\section{The test and the result}

A sputtering line starts a life test on $n$ power supplies at the same moment. The supplies run continuously, failed ones are not replaced, and the test stops at the $r$-th failure, where $1\le r\le n$ and $r$ is fixed before the start. This stopping rule is called failure censoring, because the $n-r$ survivors have lives known to exceed the stopping time.

The premises are that the lives are independent and that each has the exponential density
\begin{equation}
f(x)=\frac{1}{\theta}\,e^{-x/\theta},\qquad x\ge 0,
\label{density}
\end{equation}
with the same unknown mean $\theta>0$. Hence a life exceeds $x$ with probability $e^{-x/\theta}$.

Let $x_1<x_2<\dots<x_r$ be the ordered failure times, counted from the start. The total accumulated time adds the running times of all $n$ supplies, failed and surviving:
\begin{equation}
T=\sum_{i=1}^{r}x_i+(n-r)\,x_r .
\label{total}
\end{equation}
The same letter denotes the random variable and its observed value.

The result has three parts. The maximum-likelihood estimate of the mean life is
\begin{equation}
\hat\theta=\frac{T}{r}.
\label{estimate}
\end{equation}
The ratio $2T/\theta$ has the chi-square distribution with $2r$ degrees of freedom. If $c_p$ denotes the value below which this distribution has probability $p$, then
\begin{equation}
\frac{2T}{c_{1-\alpha/2}}\le\theta\le\frac{2T}{c_{\alpha/2}}
\label{interval}
\end{equation}
is an interval that covers $\theta$ with probability exactly $1-\alpha$, where $0<\alpha<1$.

Two derivations follow. The first works with the joint density of the failure times and a change of scale. The second follows the test from failure to failure and counts failures on a clock that runs in accumulated time.

\section{First derivation: joint density and change of scale}

\subsection{The likelihood}

Choose an ordered list of $r$ different supplies: the first to fail, the second to fail, and so on. There are
\begin{equation}
C=n(n-1)\cdots(n-r+1)=\frac{n!}{(n-r)!}
\end{equation}
such lists. For each list, the listed supplies contribute the density \eqref{density} at $x_1,\dots,x_r$, and each of the other $n-r$ supplies contributes the probability $e^{-x_r/\theta}$ of surviving beyond $x_r$. Different lists describe mutually exclusive outcomes, so their contributions add. The joint density of the ordered failure times is therefore
\begin{equation}
g(x_1,\dots,x_r)=C\left(\prod_{i=1}^{r}\frac{e^{-x_i/\theta}}{\theta}\right)e^{-(n-r)x_r/\theta}
=\frac{C}{\theta^{r}}\,e^{-T/\theta}
\label{joint}
\end{equation}
on the region $0<x_1<\dots<x_r$.

Read as a function of $\theta$ with the data held fixed, \eqref{joint} is the likelihood. Its logarithm and derivative are
\begin{equation}
\ell(\theta)=\ln C-r\ln\theta-\frac{T}{\theta},\qquad
\ell'(\theta)=\frac{T-r\theta}{\theta^{2}} .
\end{equation}
The derivative is positive for $\theta<T/r$ and negative for $\theta>T/r$. The likelihood thus has a single maximum, at $\hat\theta=T/r$, which is \eqref{estimate}.

\subsection{The distribution of the total time}

All $n$ lives are finite with probability one, so the $r$-th failure occurs with probability one and the density \eqref{joint} integrates to one. This holds for every positive mean. Writing $q=1/\theta$ gives
\begin{equation}
C\int_{0<x_1<\dots<x_r}e^{-qT}\,dx_1\cdots dx_r=q^{-r}\qquad\text{for every } q>0 .
\label{norm}
\end{equation}
Here $T$ is the combination \eqref{total} of the integration variables, and $C$ does not depend on $q$.

Set $Y=2T/\theta$. For $s\ge0$ the Laplace transform of its distribution is the mean of $e^{-sY}$:
\begin{equation}
E\!\left[e^{-sY}\right]=\frac{C}{\theta^{r}}\int_{0<x_1<\dots<x_r}
\exp\!\left(-\frac{1+2s}{\theta}\,T\right)dx_1\cdots dx_r .
\end{equation}
The integral has the form \eqref{norm} with $q=(1+2s)/\theta$. Hence
\begin{equation}
E\!\left[e^{-sY}\right]=\frac{1}{\theta^{r}}\left(\frac{1+2s}{\theta}\right)^{-r}=(1+2s)^{-r}.
\label{laplace}
\end{equation}

The chi-square density with $2r$ degrees of freedom is
\begin{equation}
p(y)=\frac{y^{r-1}e^{-y/2}}{2^{r}\,(r-1)!},\qquad y>0,
\label{chisq}
\end{equation}
and its Laplace transform is
\begin{equation}
\int_0^\infty e^{-sy}p(y)\,dy=\frac{1}{2^{r}}\left(s+\frac12\right)^{-r}=(1+2s)^{-r}.
\end{equation}
The two transforms agree for all $s\ge0$. By the uniqueness theorem for Laplace transforms of distributions on $[0,\infty)$, $Y=2T/\theta$ has the density \eqref{chisq}.

\subsection{The interval}

The density \eqref{chisq} is positive for $y>0$, so the values $c_{\alpha/2}$ and $c_{1-\alpha/2}$ are unique, and
\begin{equation}
P\!\left(c_{\alpha/2}\le\frac{2T}{\theta}\le c_{1-\alpha/2}\right)=1-\alpha .
\end{equation}
All quantities inside the bracket are positive. Solving the two inequalities for $\theta$ reverses their order and gives \eqref{interval}. The event is the same, so its probability is still $1-\alpha$, whatever the value of $\theta$.

\section{Second derivation: failures on the accumulated-time clock}

\subsection{One stage of the test}

Consider a moment at which $m$ supplies are running and their remaining lives are independent and exponential with mean $\theta$. Let $W$ be the waiting time to the next failure. Take one supply, and ask for the probability that it fails first, that $W>w$, and that each other supply $i$ runs for more than a further time $y_i$ after this failure. Integrating over the instant $u$ of the failure gives
\begin{equation}
\int_w^\infty\frac{e^{-u/\theta}}{\theta}\prod_i e^{-(u+y_i)/\theta}\,du
=\frac1m\,e^{-mw/\theta}\prod_i e^{-y_i/\theta},
\label{stage}
\end{equation}
where the products run over the other $m-1$ supplies.

The right side is a product of three parts, and this has three consequences. Each supply is the first to fail with probability $1/m$. The waiting time exceeds $w$ with probability $e^{-mw/\theta}$. The further lives of the survivors are again independent and exponential with mean $\theta$, and they do not depend on $W$ or on which supply failed. The next stage therefore starts under the same conditions with $m-1$ supplies.

During the wait, $m$ supplies accumulate the time $D=mW$. Its distribution follows from
\begin{equation}
P(D>d)=P\!\left(W>\frac dm\right)=e^{-d/\theta}.
\label{gap}
\end{equation}
The number $m$ has cancelled. Measured in accumulated time, every gap between failures is exponential with the mean of a single life.

\subsection{The sum of the gaps and the estimate}

At the start $m=n$, and each failure lowers $m$ by one. With $x_0=0$, the gaps are
\begin{equation}
D_i=(n-i+1)(x_i-x_{i-1}),\qquad i=1,\dots,r .
\label{gaps}
\end{equation}
Repeated use of \eqref{stage} shows that they are independent, and \eqref{gap} gives each of them the mean $\theta$. In their sum, $x_i$ with $i<r$ has the coefficient $(n-i+1)-(n-i)=1$, and $x_r$ has the coefficient $n-r+1$. The sum is therefore the total time \eqref{total}:
\begin{equation}
T=D_1+D_2+\dots+D_r .
\end{equation}

The gaps determine the failure times and the reverse, through coefficients free of $\theta$. The likelihood may thus be written in the gaps, up to a factor free of $\theta$:
\begin{equation}
L(\theta)=\prod_{i=1}^r\frac{e^{-D_i/\theta}}{\theta}=\theta^{-r}e^{-T/\theta}.
\end{equation}
Compare an arbitrary $\theta$ with the candidate $\hat\theta=T/r$, and set $z=\hat\theta/\theta$. Then
\begin{equation}
\ln\frac{L(\theta)}{L(\hat\theta)}=r\left(\ln z-z+1\right)\le 0,
\label{compare}
\end{equation}
because $\ln z\le z-1$ for $z>0$, with equality at $z=1$ alone. The maximum lies at $\theta=\hat\theta$.

\subsection{Counting failures}

Let $Q_r(a)$ be the probability that the total time to the $r$-th failure exceeds $a\theta$. The claim is
\begin{equation}
Q_r(a)=P\!\left(\frac T\theta>a\right)=e^{-a}\sum_{k=0}^{r-1}\frac{a^k}{k!}.
\label{poisson}
\end{equation}
The right side is the probability that a Poisson variable with mean $a$ is less than $r$.

For $r=1$ the claim is \eqref{gap}. For $r\ge2$, separate the cases in which the first gap exceeds $a\theta$ and in which it ends at $v\theta$ with $v<a$. In the second case the remaining $r-1$ gaps must exceed $(a-v)\theta$ in total. Hence
\begin{equation}
Q_r(a)=e^{-a}+\int_0^a e^{-v}\,Q_{r-1}(a-v)\,dv .
\end{equation}
Insert \eqref{poisson} for $r-1$. Each term of the sum gives
\begin{equation}
\int_0^a e^{-v}e^{-(a-v)}\frac{(a-v)^k}{k!}\,dv=e^{-a}\frac{a^{k+1}}{(k+1)!},\qquad k=0,\dots,r-2 .
\end{equation}
Together with the leading $e^{-a}$ these terms form \eqref{poisson} for $r$, which completes the induction.

Differentiation of \eqref{poisson} makes neighbouring terms cancel, and one term remains:
\begin{equation}
-\frac{dQ_r}{da}=\frac{a^{r-1}e^{-a}}{(r-1)!}.
\label{gammadens}
\end{equation}
This is the density of $T/\theta$. For $y=2a$ the density is half of \eqref{gammadens} taken at $a=y/2$, which is \eqref{chisq}. So $2T/\theta$ is chi-square with $2r$ degrees of freedom.

\subsection{The interval from Poisson sums}

By \eqref{gammadens}, $Q_r$ falls continuously and strictly from 1 at $a=0$ to 0 as $a\to\infty$. For $0<p<1$ let $a_p$ solve $Q_r(a_p)=p$. Then $Q_r(T/\theta)<p$ means $T/\theta>a_p$, an event of probability $p$. The variable $Q_r(T/\theta)$ is thus uniform on $(0,1)$, and it lies between $\alpha/2$ and $1-\alpha/2$ with probability $1-\alpha$.

For given $T$, $Q_r(T/\theta)$ increases with $\theta$. The limits $\theta_L$ and $\theta_U$ therefore solve
\begin{equation}
Q_r\!\left(\frac{T}{\theta_L}\right)=\frac\alpha2,\qquad
Q_r\!\left(\frac{T}{\theta_U}\right)=1-\frac\alpha2 .
\label{limits}
\end{equation}
Since $2T/\theta$ exceeds $2a$ with probability $Q_r(a)$, these equations say that $2T/\theta_L=c_{1-\alpha/2}$ and $2T/\theta_U=c_{\alpha/2}$. The interval is again \eqref{interval}.

\section{What each route assumes}

Both routes use independent exponential lives with a common mean, and a number $r$ fixed in advance.

The first route assumes in addition that all lives are counted from a common start and that failed supplies are not replaced, since these conditions produce \eqref{joint}. It needs the uniqueness theorem for Laplace transforms. It does not use the independence of the gaps.

The second route assumes that the remaining lives at the start of each stage are independent and exponential with mean $\theta$. It needs neither the joint density \eqref{joint} nor a transform. Its premise also admits two other tests:
\begin{itemize}
\item Supplies may have run before the test. For a supply of age $b$, the probability of a further life beyond $y$ is $e^{-(b+y)/\theta}/e^{-b/\theta}=e^{-y/\theta}$. The total $T$ then counts time on test, without the earlier hours.
\item Each failed supply may be replaced at once by a new one with an independent life of the same distribution. Then $m=n$ at every stage, each gap is $n(x_i-x_{i-1})$, and $T=n\,x_r$. The estimate, the chi-square law and the interval keep their form.
\end{itemize}

The stopping rule matters. If a test without replacement ended at a fixed time $\tau$, the total time could not exceed $n\tau$. Then $2T/\theta$ would be bounded, whereas a chi-square variable exceeds every bound with positive probability. The chi-square law above therefore belongs to stopping at a failure.

\section{Worked example}

In this exercise $n=$ 12 supplies are tested until failure number $r=$ 5. The failure times, in thousands of hours, are 0.41, 1.13, 1.72, 2.65 and 3.48. The confidence level is $1-\alpha=$ 0.9.

The failed supplies contribute 9.39 thousand hours and the survivors 24.36 thousand hours. The total is $T=$ 33.75 thousand hours, and the estimate is $\hat\theta=$ 6.75 thousand hours. Leaving out the survivors would give 1.88 thousand hours, a smaller value, because their running time would be missing from the numerator.

Solving \eqref{limits} gives $T/\theta_L=$ 9.15 and $T/\theta_U=$ 1.97. The interval for the mean life runs from 3.69 to 17.1 thousand hours. Its upper limit lies further from the estimate than its lower limit.

The plot below shows $Q_r(T/\theta)$ against the mean life $\theta$, with $r=$ 5 and $T=$ 33.75 thousand hours held fixed. The rising curve meets the levels $\alpha/2=$ 0.05 and $1-\alpha/2=$ 0.95 at the two marked points, whose horizontal positions are $\theta_L$ and $\theta_U$. It is steep near the lower limit and much flatter near the upper one.

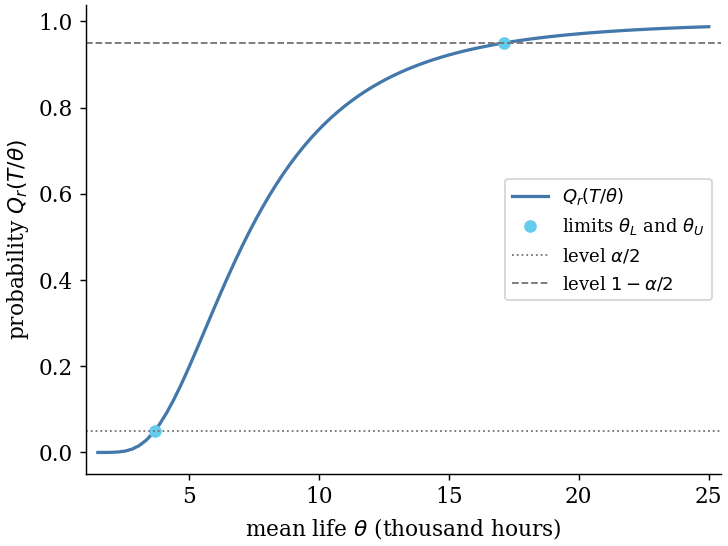

If a lower bound alone is required, the whole probability $\alpha$ goes into one tail. The bound $\theta_1$ solves $Q_r(T/\theta_1)=\alpha$, and $\theta\ge\theta_1$ holds with probability $1-\alpha$. Here $\theta_1=$ 4.22 thousand hours, which is higher than the lower limit of the two-sided interval.

Dividing the limits by $\hat\theta=T/r$ gives the factors $r/a_{\alpha/2}$ and $r/a_{1-\alpha/2}$, which depend on $r$ and $\alpha$ but not on $n$ or $T$. At the same confidence level they are:

\begin{center}
\begin{tabular}{cccc}
$r$ & $\theta_L/\hat\theta$ & $\theta_U/\hat\theta$ & $\theta_U/\theta_L$\\
\hline
2 & 0.422 & 5.63 & 13.3\\
5 & 0.546 & 2.54 & 4.65\\
10 & 0.637 & 1.84 & 2.89\\
20 & 0.717 & 1.51 & 2.10
\end{tabular}
\end{center}

The last column falls from row to row: more failures give a narrower interval in relative terms.

The number of supplies acts on the duration instead. By \eqref{gaps}, the mean wait in stage $i$ is $\theta/(n-i+1)$, so the mean duration of the test is
\begin{equation}
E[x_r]=\theta\sum_{i=1}^{r}\frac{1}{n-i+1}.
\label{duration}
\end{equation}
With $\theta$ set equal to the estimate, this is 3.44 thousand hours for 12 supplies and 1.54 thousand hours for 24 supplies. Both tests stop at failure number 5 and have the same interval factors. The larger number of supplies shortens the mean duration without changing the relative width of the interval.